# Two dies, four sites: how within-die and die-to-die variance add

Dear colleague,

Your gate-length map can be split into a within-die and a die-to-die variance without a separate "die effect" in the model. Two dies with two sites each show this in closed form.

**Conventions.** Let $Z(x)$ be the gate length at point $x$, with constant mean and semivariogram
$$\gamma(h)=\tfrac12\,E\big[(Z(x+h)-Z(x))^2\big].$$
A bar, as in $\bar\gamma(D,D)$, means the average over all ordered pairs of points in $D$, including each point paired with itself. Every variance below divides by the number of values, and a dispersion variance is the expectation of such a variance. The region $W$ is the union of its dies $D$, which are translated copies of one another.

**The model.** Each die has two sites a distance $a$ apart on a common line, and the second die is the first one shifted along that line by $L>a$. The sites are at $0,\ a,\ L,\ L+a$. I assume an exponential semivariogram,
$$\gamma(h)=\sigma^2\left(1-e^{-|h|/\ell}\right),$$
with correlation length $\ell$, and write $r=e^{-a/\ell}$ and $q=e^{-L/\ell}$.

*Within a die.* Of the four ordered pairs, two have zero separation and two have separation $a$, so
$$V_D=\bar\gamma(D,D)=\tfrac12\gamma(a)=\frac{\sigma^2}{2}(1-r).$$

*All four sites.* Among the sixteen ordered pairs, separation $a$ occurs four times, $L$ four times, and $L-a$ and $L+a$ twice each. Hence
$$V_W=\bar\gamma(W,W)=\tfrac18\left[2\gamma(a)+2\gamma(L)+\gamma(L-a)+\gamma(L+a)\right]$$
$$\phantom{V_W}=\frac{\sigma^2}{8}\left[6-2r-\frac{q(1+r)^2}{r}\right].$$

*Die averages, computed directly.* Two averages $m_1,m_2$ have variance $(m_1-m_2)^2/4$ about their common mean. Here $(m_1-m_2)/2=(z_1+z_2-z_3-z_4)/4$. With the covariance $\sigma^2e^{-|h|/\ell}$, the expected square is
$$V_B=\frac{\sigma^2}{16}\left[4+4r-2\left(2q+\frac qr+qr\right)\right]=\frac{\sigma^2(1+r)}{8}\left[2-\frac{q(1+r)}{r}\right].$$

Adding the closed forms gives $V_D+V_B=V_W$.

**Numbers.** Take 10 mm dies, a site spacing of 5 mm, $\ell=$ 30 mm and an assumed $\sigma=$ 2 nm. The dies are either neighbours or the two ends of a row of 20 dies on a 300 mm wafer.

| Die shift $L$ (mm) | $V_D$ (nm²) | $V_B$ (nm²) | $V_W$ (nm²) |
|---|---|---|---|
| 10 | 0.307 | 0.403 | 0.710 |
| 190 | 0.307 | 1.843 | 2.150 |

Moving the dies apart lowers $q$. This raises $V_B$ and leaves $V_D$ unchanged, so the whole increase in total variance is die-to-die.

The curves for $V_W$ and $V_B$ rise together and level off, always separated by the constant $V_D$. They show the three variances of the four-site model against the die shift $L$, with $a=$ 5 mm, $\ell=$ 30 mm and $\sigma=$ 2 nm held fixed.

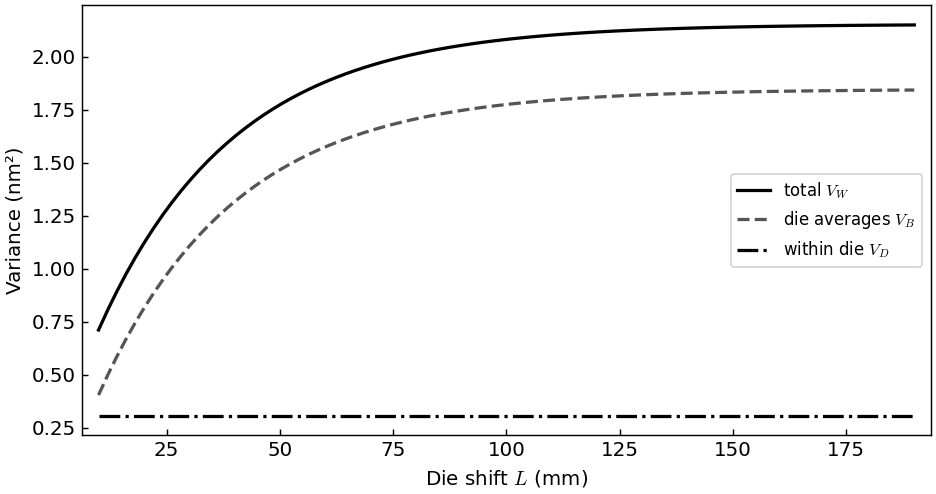

**The general statement.** Take $n$ dies with $k$ sites each, $N=nk$, die averages $m_d$ and overall average $m$. For any set of readings,
$$\frac1N\sum_{d,i}(z_{di}-m)^2=\frac1N\sum_{d,i}(z_{di}-m_d)^2+\frac1n\sum_d(m_d-m)^2,$$
because the deviations from $m_d$ sum to zero in each die and remove the cross term. Also, for any $N$ values,
$$\frac1N\sum_i(z_i-m)^2=\frac1{2N^2}\sum_{i,j}(z_i-z_j)^2.$$
The expectation of the right side is the mean semivariogram. Applied to $W$ and to each die, this gives Krige's additivity:
$$\underbrace{\bar\gamma(W,W)}_{\text{total}}=\underbrace{\bar\gamma(D,D)}_{\text{within die}}+\underbrace{\bar\gamma(W,W)-\bar\gamma(D,D)}_{\text{variance of die averages}}.$$
The four-site model is the case $n=k=2$. For point values throughout each die, area averages replace the sums.

**From four sites to full dies.** A square block of 20 by 20 dies fits inside the wafer, since its diagonal is 283 mm. For two independent uniform points in a square of side $b$, each coordinate difference has magnitude $bu$ with density $2(1-u)$ on $0\le u\le1$. Therefore
$$\bar\gamma(b)=\sigma^2\int_0^1\!\!\int_0^1 4(1-u)(1-v)\left[1-e^{-b\sqrt{u^2+v^2}/\ell}\right]du\,dv.$$
With the same $\sigma$ and $\ell$, one die gives 0.627 nm² and the block 3.63 nm². The difference, 3.00 nm², is the variance of the die averages. The layout changes the values, while the additivity stays.

**A point for your spreadsheet.** Keep the divisors consistent. In the four-site model, sample variances with divisor "count minus one" have expectations $2V_D$ within dies, $2V_B$ between die averages and $\tfrac43V_W$ overall. The first two add to $2V_W$, not to $\tfrac43V_W$.